# When LP01 and LP11 are not incoherent: margin comments on $M^2$

> A paraxial beam of finite second moments obeys $W^2(z)=W_0^2+\left(\dfrac{M^2\lambda}{\pi W_0}\right)^2(z-z_0)^2$, where $W=2\sigma_x$.

**Comment 1: what $M^2$ measures.** Take a scalar field with phase convention $e^{i(kz-\omega t)}$, $k=2\pi/\lambda$, and one transverse axis $x$. Angles are represented by $\theta=-(i/k)\,\partial_x$, and $\langle\cdot\rangle$ is a power-normalised average. Variances are taken about the centroid and the mean direction:

$$\sigma_x^2=\langle x^2\rangle-\langle x\rangle^2,\quad \sigma_\theta^2=\langle\theta^2\rangle-\langle\theta\rangle^2,\quad \sigma_{x\theta}=\tfrac12\langle x\theta+\theta x\rangle-\langle x\rangle\langle\theta\rangle .$$

The paraxial equation carries $x$ into $x+z\theta$ and leaves $\theta$ unchanged, so

$$\sigma_x^2(z)=\sigma_x^2+2z\,\sigma_{x\theta}+z^2\sigma_\theta^2 .$$

Completing the square gives $z_0=-\sigma_{x\theta}/\sigma_\theta^2$ and the quoted law, with

$$M^2=2k\sqrt{\sigma_x^2\sigma_\theta^2-\sigma_{x\theta}^2}.$$

The root contains the determinant of the covariance matrix $V$. A real ABCD matrix $S$ of unit determinant turns $V$ into $SVS^{\mathsf T}$, so $M^2$ is unchanged. The uncertainty relation for $x$ and $\theta$ gives $M^2\ge1$.

> For an incoherent mixture of modes with the same embedded Gaussian, $M^2$ is the power-weighted mean.

**Comment 2: where incoherence enters.** Model the LP01 and LP11 fields at the output facet of a large-mode-area Yb fibre by Hermite-Gauss fields with a common spot radius $w$ and flat phase. The LP11 lobes lie along $x$:

$$u_0=\left(\frac{2}{\pi w^2}\right)^{1/4}e^{-x^2/w^2},\qquad u_1=\frac{2x}{w}\,u_0 .$$

Both modes share one Gaussian factor in $y$, so $M_y^2=1$ throughout. Write the field as $c_0u_0+c_1u_1$, with LP11 power fraction $\eta$. Its averaged coefficients are

$$\overline{|c_0|^2}=1-\eta,\qquad \overline{|c_1|^2}=\eta,\qquad \overline{c_0^*c_1}=\sqrt{\eta(1-\eta)}\;\mu\,e^{i\varphi},\qquad 0\le\mu\le1 .$$

Incoherence is the premise $\mu=0$. Both centroids then vanish. The covariance matrix of mode $m$ is $(2m+1)V_0$, where $V_0$ belongs to $u_0$, so the mixture has $V=(1+2\eta)V_0$ and

$$M^2_{\rm inc}=1+2\eta=(1-\eta)\cdot1+\eta\cdot3 .$$

The common $w$ and common waist plane matter here: powers weight the covariance matrices, and the weighting passes to $M^2$ because these matrices are proportional.

> The cross term between an even and an odd mode drops out of the second moments.

**Comment 3: it survives in the first moments.** Parity removes the cross term from $\langle x^2\rangle$, $\langle\theta^2\rangle$ and $\langle x\theta+\theta x\rangle$. For $x$ and $\theta$ themselves, the integrals are

$$\int u_0\,x\,u_1\,dx=\frac w2,\qquad \int u_0\,\theta\,u_1\,dx=-\frac{i}{kw},$$

and therefore

$$\langle x\rangle=w\sqrt{\eta(1-\eta)}\,\mu\cos\varphi,\qquad \langle\theta\rangle=\frac{2}{kw}\sqrt{\eta(1-\eta)}\,\mu\sin\varphi .$$

Coherence thus moves and tilts the beam. Since the variances are centred, it also reduces them. With $A=1+2\eta$ and $B=4\eta(1-\eta)\mu^2$,

$$\sigma_x^2=\frac{w^2}{4}(A-B\cos^2\varphi),\quad \sigma_\theta^2=\frac{A-B\sin^2\varphi}{k^2w^2},\quad \sigma_{x\theta}=-\frac{B\sin\varphi\cos\varphi}{2k}.$$

> The beam quality depends on the relative phase of the modes.

**Comment 4: in this model it does not.** Insert the three moments:

$$M^4=(A-B\cos^2\varphi)(A-B\sin^2\varphi)-B^2\sin^2\varphi\cos^2\varphi=A(A-B).$$

The phase cancels. Written out,

$$M^4=(1-\mu^2)(1+2\eta)^2+\mu^2(1+8\eta^3).$$

Expanding the root in $\mu^2$ gives the first correction to power weighting, and the term after it:

$$M^2=1+2\eta-2\eta(1-\eta)\mu^2-\frac{2\eta^2(1-\eta)^2}{1+2\eta}\mu^4+\dots$$

The waist position does depend on $\varphi$. Measured from the facet, it is

$$z_0=\frac{\pi w^2}{\lambda}\,\frac{B\sin\varphi\cos\varphi}{A-B\sin^2\varphi}.$$

> A little LP11 raises $M^2$ in proportion to its power.

**Comment 5: full coherence cancels the linear term.** At $\mu=1$, $M^2=\sqrt{1+8\eta^3}=1+4\eta^3+\dots$. The reason is visible in the field. Because $\partial_xu_0=-u_1/w$, a Gaussian displaced by a small distance $a$ is

$$u_0(x-a)=u_0+\frac aw\,u_1+O(a^2).$$

A small in-phase LP11 amplitude is, to first order, a displacement. A small amplitude in quadrature is a tilt, since $e^{ik\alpha x}u_0=u_0+\tfrac{i}{2}k\alpha w\,u_1+O(\alpha^2)$. Neither operation changes $M^2$.

> Light from a fibre of finite linewidth may be treated as an incoherent mode mixture.

**Comment 6: linewidth and delay decide.** Let each frequency enter the fibre with the same complex amplitude ratio of the two modes. Let $T$ be their group-delay difference at the output, constant across the line. The relative phase is then $\varphi_0+2\pi(\nu-\nu_0)T$. Treat $w$ and $k$ as constant across the line, and let the detector add the powers of different frequencies. Averaging the phase factor over a Gaussian power spectrum of full width at half maximum $\Delta\nu$ gives

$$\mu^2=\exp\!\left[-\frac{\pi^2(\Delta\nu\,T)^2}{2\ln2}\right].$$

**Comment 7: the size of the correction.** Consider a fibre of length 3 m at $\lambda=$ 1064 nm with $\eta=$ 0.1. The model uses an assumed spot radius $w=$ 12 µm and an assumed delay difference of 1 ps/m, so $T=$ 3 ps. Power weighting gives $M^2_{\rm inc}=$ 1.200 for every linewidth. With coherence included:

| $\Delta\nu$ (GHz) | $\mu^2$ | First correction to $M^2$ | $M^2$ from the full formula |
|---:|---:|---:|---:|
| 10 | 0.994 | −0.179 | 1.005 |
| 100 | 0.527 | −0.0948 | 1.101 |
| 300 | 0.00313 | −5.63 × 10⁻⁴ | 1.199 |

For the narrowest line, the next term of the expansion is −0.0133. The full formula removes 97.3 % of the excess $M^2_{\rm inc}-1$. That excess reappears as beam position and direction: the centroid is displaced by up to 3.59 µm at the facet as $\varphi$ varies, and the mean direction tilts by up to 8.44 mrad. At $\varphi=\pi/4$ the waist lies 74.5 µm outside the facet.

> The LP11 fraction follows from a measured $M^2$.

**Comment 8: it also requires $\mu$.** For $0<\eta<1$, $M^4$ increases with $\eta$ at fixed $\mu$ and decreases with $\mu$ at fixed $\eta$. A given reading between 1 and 3 therefore brackets the LP11 fraction:

$$\frac{M^2-1}{2}\;\le\;\eta\;\le\;\left(\frac{M^4-1}{8}\right)^{1/3}.$$

The lower end belongs to $\mu=0$, the upper end to $\mu=1$. For a reading $M^2=$ 1.1, the model allows LP11 fractions from 5 % to 29.7 %. Using the power-weighted rule without establishing incoherence selects the lower end of this interval.

Compared with the straight line of the incoherent mixture, $M^2$ of the fully coherent superposition starts flat in $\eta$ and stays lower; the curves are drawn for fixed $\mu^2=0$, $1/2$ and $1$. The horizontal line marks the reading $M^2=$ 1.1. It crosses the incoherent curve first and the coherent curve last, and these two crossings are the ends of the interval for $\eta$.

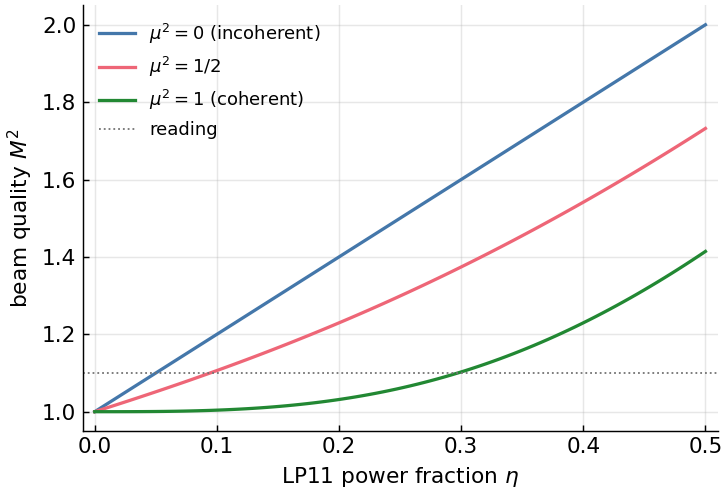

